# How a coasting exhaust fan dilutes a stopped leak

Dear colleague,

When the motor of your belt-driven solvent exhaust fan trips, the heavy impeller goes on drawing air. Suppose the leak stops at that same moment. How does the time needed to dilute the remaining vapour respond if you fit a heavier impeller, run the fan more slowly, enlarge the ventilated space, or lose the belt? I first derive the dilution law, then predict each response by reasoning before calculating it.

## The law

Let $\omega$ be the angular speed of the fan and $t=0$ the moment of the trip. The premises are:

- The air brakes the fan with torque $k\omega^2$, and no other torque acts.
- The flow follows the speed without delay, $Q=q\omega$.
- The incoming air is clean, and the space of volume $V$ is well mixed at constant density.
- The belt is massless and does not slip.

With $g$ the ratio of motor speed to fan speed, the kinetic energy is $\tfrac12 I_f\omega^2+\tfrac12 I_m(g\omega)^2$. The inertia felt at the fan shaft is therefore

$$I=I_f+g^2I_m ,$$

where $I_f$ and $I_m$ belong to the fan side and the motor side. The equation of motion $I\,d\omega/dt=-k\omega^2$ gives

$$\omega=\frac{\omega_0}{1+t/T},\qquad T=\frac{I}{k\omega_0}=\frac{I\omega_0^2}{P_0}.$$

Here $P_0=k\omega_0^3$ is the shaft power absorbed by the fan at the initial speed $\omega_0$. At $t=T$ the speed has halved.

The vapour balance is $V\,dC/dt=-QC$ with $Q=Q_0/(1+t/T)$ and $Q_0=q\omega_0$. Its solution is a power law:

$$\frac{C}{C_0}=\left(1+\frac tT\right)^{-n},\qquad n=\frac{Q_0T}{V}.$$

The time to reach a fraction $f$ of the initial concentration follows as

$$t_f=T\left(f^{-1/n}-1\right)=T\left(e^{A/T}-1\right),\qquad A=\frac{V}{Q_0}\ln\frac1f .$$

For $T\to\infty$ the law becomes the exponential $e^{-Q_0t/V}$ of a fan that keeps running, and $t_f$ becomes $A$.

## A reference case

For a model fan I assume $I_f=$ 6 kg m², $I_m=$ 0.4 kg m², $g=$ 1.5, a fan speed of 20 revolutions per second, $P_0=$ 5000 W, $Q_0=$ 3 m³/s and $V=$ 40 m³. The target is $f=$ 0.25.

These values give $T=$ 21.8 s and $n=$ 1.63. The target is reached after $t_f=$ 29.1 s, whereas a fan kept at full speed would need $A=$ 18.5 s.

## Change 1: an impeller with twice the inertia

Keep the blades, the duct and the initial speed, but double $I_f$.

**Reasoning.** The air brakes the fan with the same torque at each speed, so the heavier impeller slows down later and has moved more air by any given time. The dilution time must fall. It cannot fall below $A$, because even a fan that never slows needs that long. The saving is therefore less than 10.6 s.

To prove the sign, write $x=t_f/T$ and differentiate $t_f$ at fixed $A$:

$$\varepsilon=\frac{d\ln t_f}{d\ln T}=1-\frac{(1+x)\ln(1+x)}{x}.$$

The functions $(1+x)\ln(1+x)$ and $x$ both vanish at $x=0$, and for $x>0$ the first has the larger slope, $1+\ln(1+x)$ against 1. Hence $\varepsilon<0$.

**Calculation.** The motor side keeps its inertia, so $I$ and $T$ grow by a factor of 1.87, less than 2. The new dilution time is 23.4 s, a saving of 5.71 s.

## Change 2: a lower running speed

Now let the fan run at 0.8 of its former speed before the trip, with the same impeller, belt ratio and duct.

**Reasoning.** It is tempting to expect a smaller exponent, since $Q_0$ falls. But the slower fan is also braked more weakly. Let $G$ be the volume of air drawn since the trip. Dividing $dG=q\omega\,dt$ by the equation of motion gives

$$dG=-\frac{qI}{k}\frac{d\omega}{\omega},\qquad \frac{C}{C_0}=e^{-G/V}=\left(\frac{\omega}{\omega_0}\right)^n,\qquad n=\frac{qI}{kV}.$$

The initial speed has dropped out of $n$. A given fractional loss of speed brings the same dilution from any starting speed. What changes is the clock: $T=I/(k\omega_0)$ is inversely proportional to $\omega_0$, and so is $t_f$. The dilution time must rise by a factor of 1.25.

**Calculation.** The flow scales as $\omega_0$ and the power as $\omega_0^3$. This gives $T=$ 27.2 s, an unchanged $n=$ 1.63, and a dilution time of 36.4 s. In both cases the target is reached when the tachometer shows 0.428 of the initial speed.

## Change 3: a larger ventilated space

Let $V$ grow by a factor of 1.5, with $Q_0$, $P_0$ and $C_0$ held fixed.

**Reasoning.** The coast-down is the same, so $T$ stays and $n$ falls in inverse proportion to $V$. The fan must draw 1.5 times as much air to reach the target. At constant flow this would take 1.5 times as long. During coast-down the additional air is drawn last, by the slowest fan, so the dilution time must rise by more than that factor.

The formula agrees: $A$ is proportional to $V$, and $T(e^{A/T}-1)$ is a convex function of $A$ that starts from zero.

**Calculation.** The exponent becomes 1.09 and the dilution time 56.0 s, which is 1.92 times the reference value.

## Change 4: the belt comes off at the trip

**Reasoning.** The motor's rotor no longer helps to keep the fan turning. The inertia falls from $I$ to $I_f$, a loss of 13.0 percent, and $T$ falls by the same fraction. By the sign found in Change 1, the dilution time must rise.

For the size, the reference case has $\varepsilon=$ −0.483. To first order the dilution time then rises by 6.30 percent. The full rise must be larger, because

$$\frac{d^2t_f}{dT^2}=\frac{A^2}{T^3}\,e^{A/T}>0,$$

so the curve of $t_f$ against $T$ lies above its tangent.

**Calculation.** With $I_f$ alone, the dilution time is 31.3 s, a rise of 7.59 percent.

## The responses side by side

| Case | $T$ (s) | $n$ | $t_f$ (s) |
|---|---:|---:|---:|
| Reference | 21.8 | 1.63 | 29.1 |
| Fan-side inertia doubled | 40.7 | 3.06 | 23.4 |
| Initial speed × 0.8 | 27.2 | 1.63 | 36.4 |
| Volume × 1.5 | 21.8 | 1.09 | 56.0 |
| Belt off at the trip | 18.9 | 1.42 | 31.3 |

The exponent and the clock respond separately. Inertia changes both $n$ and $T$, initial speed changes $T$ alone, and volume changes $n$ alone. For this model fan, of the four changes, the larger volume lengthens the dilution time most, and the heavier impeller is the one that shortens it.

The relative concentration $C/C_0$ is plotted against the time since the trip for the five cases in the table, with all other parameters held at their reference values. The curves reach the target $f=$ 0.25 in the order heavier impeller, reference, lost belt, lower speed and larger volume.

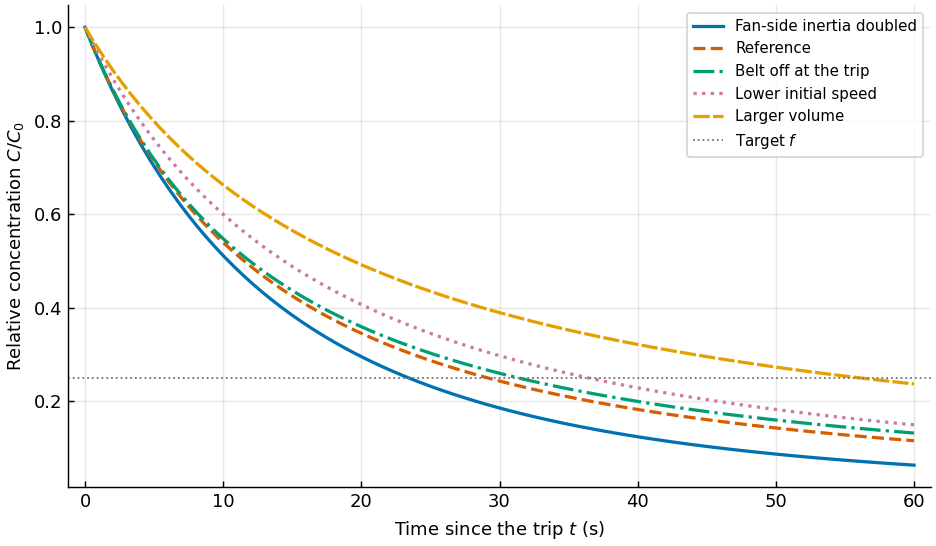

